\section*{Silane balance and composition of tungsten silicide}

A steady flow reactor deposits tungsten silicide, WSi$_x$, from WF$_6$ and SiH$_4$ diluted in argon. Its gas passes first through an upstream zone, then a sampling port, then a downstream zone. The problems derive the film composition from the gas balance and apply it to the downstream zone. The reactor is a model system, and its readings are stated data of the exercise.

\paragraph{Conventions and premises.}
\begin{itemize}
\item All gas amounts are molar flows divided by the molar flow of WF$_6$ in the reactor feed. The feed thus holds 1 of WF$_6$, $s$ of SiH$_4$ and $g$ of argon, and no H$_2$, HF or SiF$_4$.
\item $X_W$ and $X_S$ are the fractions of the fed WF$_6$ and SiH$_4$ converted between the inlet and a given position.
\item All tungsten from converted WF$_6$ enters the solid. Silicon from converted SiH$_4$ enters the solid or leaves as SiF$_4$.
\item A fraction $f$ of the fluorine atoms from converted WF$_6$ leaves as SiF$_4$, the rest as HF. Hydrogen from converted SiH$_4$ leaves as HF or H$_2$.
\item The solid comprises every deposit in the zone considered, on wafers and walls alike, and $x$ is its atomic ratio Si/W.
\end{itemize}

\subsection*{Problem 1: Where does the fluorine go?}

Find the SiF$_4$ and HF formed per converted WF$_6$. Then express $f$ through the molar ratio $\rho$ of HF to SiF$_4$ in the gas, and evaluate it for a port reading of $\rho=4$.

\paragraph{Solution.}
One WF$_6$ releases six fluorine atoms. Of these, $6f$ go into SiF$_4$, which holds four per molecule, and $6(1-f)$ go into HF, which holds one. Per converted WF$_6$ the gas therefore gains
\begin{equation}
n_{\mathrm{SiF_4}}=\frac{6f}{4}=\frac{3f}{2},\qquad n_{\mathrm{HF}}=6(1-f).
\label{eq:fluorine}
\end{equation}
Since the feed contains neither product, their ratio at the port is
\begin{equation}
\rho=\frac{6(1-f)}{3f/2}=\frac{4(1-f)}{f}
\quad\Longrightarrow\quad
f=\frac{4}{4+\rho}.
\label{eq:fraction}
\end{equation}
The reading gives $f=0.500$. Each converted WF$_6$ then carries 0.750 silicon atoms away as SiF$_4$.

\subsection*{Problem 2: What composition does the silicon balance give?}

Derive $x$ from $s$, $X_S$, $X_W$ and $f$. Evaluate it for the upstream zone, with $s=12$ and the port readings $X_{W1}=0.15$ and $X_{S1}=0.04$.

\paragraph{Solution.}
The converted amounts are $X_W$ of WF$_6$ and $sX_S$ of SiH$_4$. The silane consumed per WF$_6$ consumed is
\begin{equation}
r=\frac{sX_S}{X_W}.
\label{eq:r}
\end{equation}
Each converted WF$_6$ puts one tungsten atom into the solid, accompanied by $x$ silicon atoms. Another $3f/2$ silicon atoms leave as SiF$_4$, by \eqref{eq:fluorine}. Hence $r=x+3f/2$, or
\begin{equation}
\boxed{\,x=s\,\frac{X_S}{X_W}-\frac{3f}{2}\,}
\label{eq:main}
\end{equation}
For the upstream zone, $r_1=3.20$ and
\begin{equation}
x_1=3.20-0.750=2.45.
\end{equation}

The subtraction also affects errors. At fixed $f$, a relative error $\varepsilon$ in $r$ changes $x$ by $r\varepsilon$, which is a relative error of $(r/x)\varepsilon$. Here $r_1/x_1=1.31$, so the error of the conversion ratio is enlarged by this factor.

\subsection*{Problem 3: How much gas does the deposition create?}

Complete the overall reaction with its hydrogen. Find the change in the number of gas molecules per converted WF$_6$.

\paragraph{Solution.}
Let $h$ be the H$_2$ formed per converted WF$_6$. The $r$ silane molecules supply $4r$ hydrogen atoms, so
\begin{equation}
4r=6(1-f)+2h
\quad\Longrightarrow\quad
h=2r-3+3f=2x+6f-3.
\label{eq:hydrogen}
\end{equation}
The overall reaction is
\begin{equation}
\begin{split}
\mathrm{WF_6}+\left(x+\tfrac{3f}{2}\right)\mathrm{SiH_4}\longrightarrow{}&
\mathrm{WSi}_x+\tfrac{3f}{2}\,\mathrm{SiF_4}\\
&+6(1-f)\,\mathrm{HF}+(2x+6f-3)\,\mathrm{H_2}.
\end{split}
\end{equation}
With no H$_2$ in the feed, the H$_2$ leaving the upstream zone cannot be negative. This gives a consistency check on the readings, $2x+6f\ge 3$. Here $h_1=4.90$, so they pass.

The gaseous products number $3f/2+6(1-f)+(2x+6f-3)=3+2x+3f/2$, and the gaseous reactants $1+x+3f/2$. The difference is
\begin{equation}
\Delta n_{\mathrm{gas}}=x+2.
\label{eq:gas}
\end{equation}
At a given $x$, the split of fluorine between SiF$_4$ and HF does not alter the gas count. For the upstream zone the gain is 4.45 molecules per converted WF$_6$.

\subsection*{Problem 4: Which feed ratio belongs to a zone?}

The downstream zone takes in what the upstream zone leaves. Write its composition $x_2$ in terms of its own entry ratio and its own conversions, and then in terms of the reactor conversions. How do $x_1$ and $x_2$ combine into the composition of all the solid?

\paragraph{Solution.}
At the port the gas holds $1-X_{W1}$ of WF$_6$ and $s(1-X_{S1})$ of SiH$_4$. The entry ratio of the downstream zone is
\begin{equation}
\sigma_1=s\,\frac{1-X_{S1}}{1-X_{W1}}.
\label{eq:entry}
\end{equation}
Let $X_{W2}$ and $X_{S2}$ be the conversions from the reactor inlet to the reactor exit. The fractions of the entering gases that the downstream zone itself converts are
\begin{equation}
Y_W=\frac{X_{W2}-X_{W1}}{1-X_{W1}},\qquad
Y_S=\frac{X_{S2}-X_{S1}}{1-X_{S1}}.
\label{eq:zoneconv}
\end{equation}
The silicon balance of Problem 2 holds for this zone with $s$ replaced by $\sigma_1$. Let $f_2$ be the fraction of the fluorine released in the zone that appears as its net gain of SiF$_4$. Then
\begin{equation}
x_2=\sigma_1\frac{Y_S}{Y_W}-\frac{3f_2}{2}
=s\,\frac{X_{S2}-X_{S1}}{X_{W2}-X_{W1}}-\frac{3f_2}{2},
\label{eq:zone}
\end{equation}
because the factors $1-X_{S1}$ and $1-X_{W1}$ cancel. Two consistent pairings follow: entry ratio with zone conversions, or reactor feed ratio with differences of reactor conversions.

The zones deposit $X_{W1}$ and $X_{W2}-X_{W1}$ of tungsten. Adding their silicon and dividing by the total tungsten gives
\begin{equation}
\bar x=\frac{X_{W1}x_1+(X_{W2}-X_{W1})x_2}{X_{W2}}.
\label{eq:mean}
\end{equation}
A balance between reactor inlet and exit gives this tungsten-weighted mean.

\subsection*{Problem 5: How does the local silane ratio develop?}

Assume plug flow of an ideal gas that is well mixed across the flow. Per unit length, the zone consumes WF$_6$ at a rate $K_Wp_W$ and SiH$_4$ at a rate $K_Sp_S$, where $p_W$ and $p_S$ are the partial pressures. $K_S$ counts all converted silane, including that which ends as SiF$_4$. Assume further that $\kappa=K_S/K_W$ and $f$ are the same along the whole reactor. Find the local silane ratio and the local composition as functions of $X_W$, and obtain $\kappa$ from the port readings.

\paragraph{Solution.}
Let $n_W=1-X_W$ and $n_S=s(1-X_S)$ be the local gas amounts. In an ideal gas mixture $p_S/p_W=n_S/n_W$, so division of the two rates gives
\begin{equation}
\frac{dn_S}{dn_W}=\kappa\,\frac{n_S}{n_W}.
\label{eq:ode}
\end{equation}
Separation gives $d\ln n_S=\kappa\,d\ln n_W$. Integration from the inlet, where $n_W=1$ and $n_S=s$, gives $n_S=s\,n_W^{\kappa}$, that is
\begin{equation}
1-X_S=(1-X_W)^{\kappa},\qquad
\kappa=\frac{\ln(1-X_{S1})}{\ln(1-X_{W1})}.
\label{eq:kappa}
\end{equation}
The readings give $\kappa=0.251$. The local silane ratio $\sigma=n_S/n_W$ is
\begin{equation}
\sigma(X_W)=s\,(1-X_W)^{\kappa-1},\qquad
\frac{d\sigma}{dX_W}=\frac{(1-\kappa)\,\sigma}{1-X_W}.
\label{eq:sigma}
\end{equation}
It rises along the flow when $\kappa<1$, which is the case here. The reactor then takes $\kappa\sigma$ silane molecules per WF$_6$ out of a gas that offers $\sigma$, and the ratio of silane to WF$_6$ in the remaining gas rises.

The local silane use per WF$_6$ is $dn_S/dn_W=\kappa\sigma$. The silicon balance over a thin slice of reactor gives
\begin{equation}
x_{\mathrm{loc}}(X_W)=\kappa\,\sigma(X_W)-\frac{3f}{2}.
\label{eq:local}
\end{equation}
Averaging \eqref{eq:local} over the tungsten deposited between two positions restores \eqref{eq:zone} with $f_2=f$, since $\int\kappa\sigma\,dX_W$ equals the silane consumed between them.

\subsection*{Problem 6: How does the WF$_6$ pressure fall?}

The total pressure is uniform at $P=80$ Pa, and the feed holds $g=20$ of argon. Find $p_W$ as a function of $X_W$, including the gas created by the reaction.

\paragraph{Solution.}
The feed amounts to $1+s+g$. By \eqref{eq:gas} each converted WF$_6$ adds $x_{\mathrm{loc}}+2$ molecules. Summed from the inlet, this gives $(\bar x+2)X_W$, where $\bar x$ is the mean composition of the solid deposited up to that position. The partial pressure is $P$ times the mole fraction:
\begin{equation}
p_W=P\,\frac{1-X_W}{1+s+g+(\bar x+2)X_W},\qquad
\bar x=s\,\frac{1-(1-X_W)^{\kappa}}{X_W}-\frac{3f}{2}.
\label{eq:pressure}
\end{equation}
Two effects lower $p_W$: the numerator falls through consumption, and the denominator grows through the added product gas. In the feed $p_W=2.42$ Pa, and at the port it is 2.02 Pa.

\subsection*{Problem 7: What does the downstream zone deposit?}

At the reactor exit the WF$_6$ conversion is $X_{W2}=0.30$.
\begin{enumerate}
\item[(a)] Find the local silane ratio, WF$_6$ pressure and composition at the inlet, port and exit.
\item[(b)] Find the mean composition $x_2$ of the downstream solid.
\item[(c)] What would result if the reactor feed ratio were paired with the zone conversions?
\item[(d)] How large would $f_2$ have to be for the downstream solid to match the upstream one?
\item[(e)] How much WF$_6$ must be added at the port to restore the feed ratio there?
\end{enumerate}

\paragraph{Solution.}
\textbf{(a)} Equations \eqref{eq:sigma}, \eqref{eq:pressure} and \eqref{eq:local} give
\begin{center}
\begin{tabular}{lcccc}
\hline
Position & $X_W$ & $\sigma$ & $p_W$ (Pa) & $x_{\mathrm{loc}}$\\
\hline
Inlet & 0 & 12 & 2.42 & 2.26\\
Port & 0.15 & 13.6 & 2.02 & 2.65\\
Exit & 0.30 & 15.7 & 1.63 & 3.19\\
\hline
\end{tabular}
\end{center}
The downstream zone thus works at lower WF$_6$ pressure and higher silane ratio, and its solid is richer in silicon.

The composition rises by a larger percentage than the silane ratio. From \eqref{eq:local}, with $x_{\mathrm{in}}=\kappa s-3f/2$ at the inlet,
\begin{equation}
\frac{x_{\mathrm{loc}}}{x_{\mathrm{in}}}-1
=\left(1+\frac{3f}{2x_{\mathrm{in}}}\right)\left(\frac{\sigma}{s}-1\right).
\label{eq:gain}
\end{equation}
The silicon lost as SiF$_4$ per tungsten atom is constant, so the whole increase in silane use goes into the solid. Between inlet and port $\sigma$ rises by 12.9\,\% and $x_{\mathrm{loc}}$ by 17.2\,\%.

\textbf{(b)} Equation \eqref{eq:kappa} gives the silane conversion at the exit, $X_{S2}=1-(1-X_{W2})^{\kappa}=0.0857$. With $f_2=f$, the zone balance \eqref{eq:zone} yields
\begin{equation}
x_2=s\,\frac{X_{S2}-X_{S1}}{X_{W2}-X_{W1}}-\frac{3f}{2}=2.91,
\end{equation}
against $x_1=2.45$ upstream. A balance over the whole reactor returns $\bar x=2.68$, the weighted mean \eqref{eq:mean}, and does not reveal the difference between the zones.

\textbf{(c)} The zone conversions from \eqref{eq:zoneconv} are $Y_W=0.176$ and $Y_S=0.0476$. Paired with $s$ instead of $\sigma_1=13.6$, they give
\begin{equation}
s\,\frac{Y_S}{Y_W}-\frac{3f}{2}=2.49.
\end{equation}
This mismatched basis shows an increase of 0.0367 over the upstream solid, where the correct increase is 0.456. It hides most of the drift.

$X_{W2}$ is varied in the figure, which shows the downstream composition on the correct and the mismatched basis and the whole-reactor mean, with $s=12$, $X_{W1}=0.15$, $X_{S1}=0.04$ and $f_2=f=0.500$ held fixed. The correct $x_2$ lies above $x_1$ throughout, and the whole-reactor mean lies between the two. The mismatched result falls below $x_1$ when $X_{W2}$ is less than 0.278, so there it even turns the silicon enrichment into an apparent depletion.

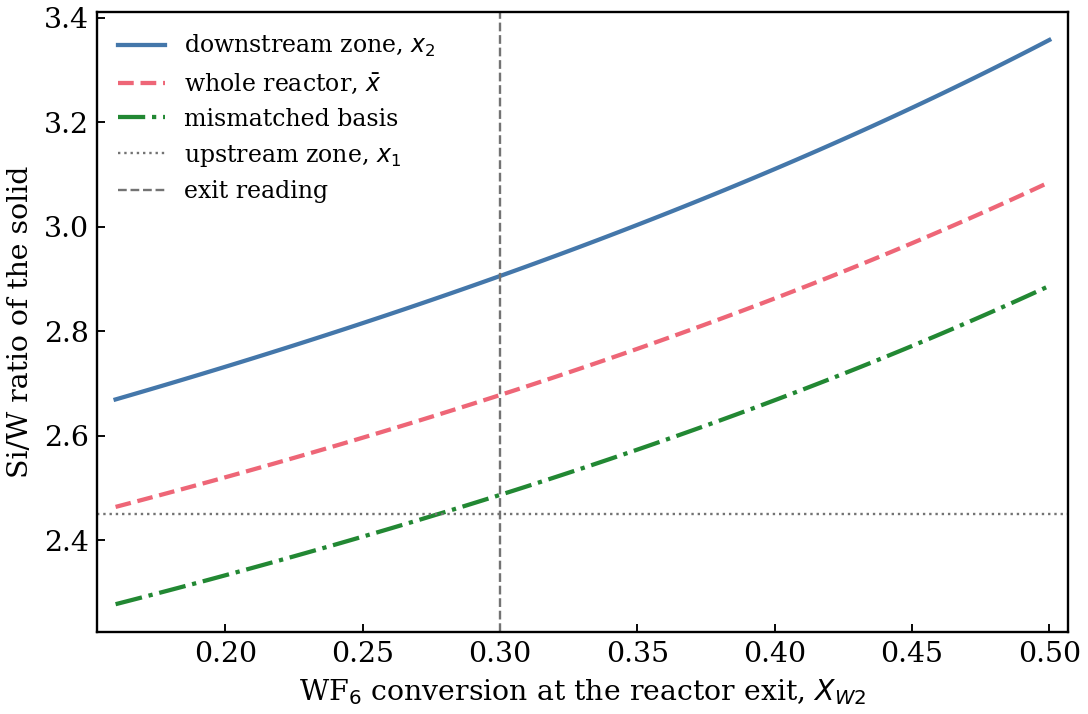

\textbf{(d)} Let the silane use per WF$_6$ stay as calculated, and let $f_2$ vary. Setting $x_2=x_1$ in \eqref{eq:zone} requires the extra silicon to leave as SiF$_4$:
\begin{equation}
f_2=f+\frac{2}{3}\,(x_2-x_1)=0.804,
\end{equation}
where $x_2$ on the right is the value from (b). By \eqref{eq:fraction}, the HF and SiF$_4$ gained within the zone would then stand in the ratio $4(1-f_2)/f_2=0.977$, instead of 4. Differences between the port and exit flows of these two gases therefore test the assumption of a uniform $f$.

\textbf{(e)} Let $w$ be the WF$_6$ added at the port, per WF$_6$ in the reactor feed. The entry ratio returns to $s$ when
\begin{equation}
\frac{s(1-X_{S1})}{1-X_{W1}+w}=s
\quad\Longrightarrow\quad
w=X_{W1}-X_{S1}=0.110.
\label{eq:inject}
\end{equation}
The required addition is the difference of the two port conversions, and neither $s$ nor $f$ enters it. The local composition at the start of the downstream zone returns to the inlet value 2.26.

If the downstream zone then converts the fraction $X_{W1}$ of its entering WF$_6$, \eqref{eq:kappa} makes its silane conversion $X_{S1}$, and \eqref{eq:main} gives $x_2=x_1=2.45$. The WF$_6$ pressure at the zone entry becomes
\begin{equation}
p_W=P\,\frac{1-X_{S1}}{1+s+g+(x_1+2)X_{W1}+w}=2.27\ \mathrm{Pa},
\end{equation}
which is still below the feed value of 2.42 Pa. In this model the composition follows the ratio of the partial pressures, so it is restored although the WF$_6$ pressure is not.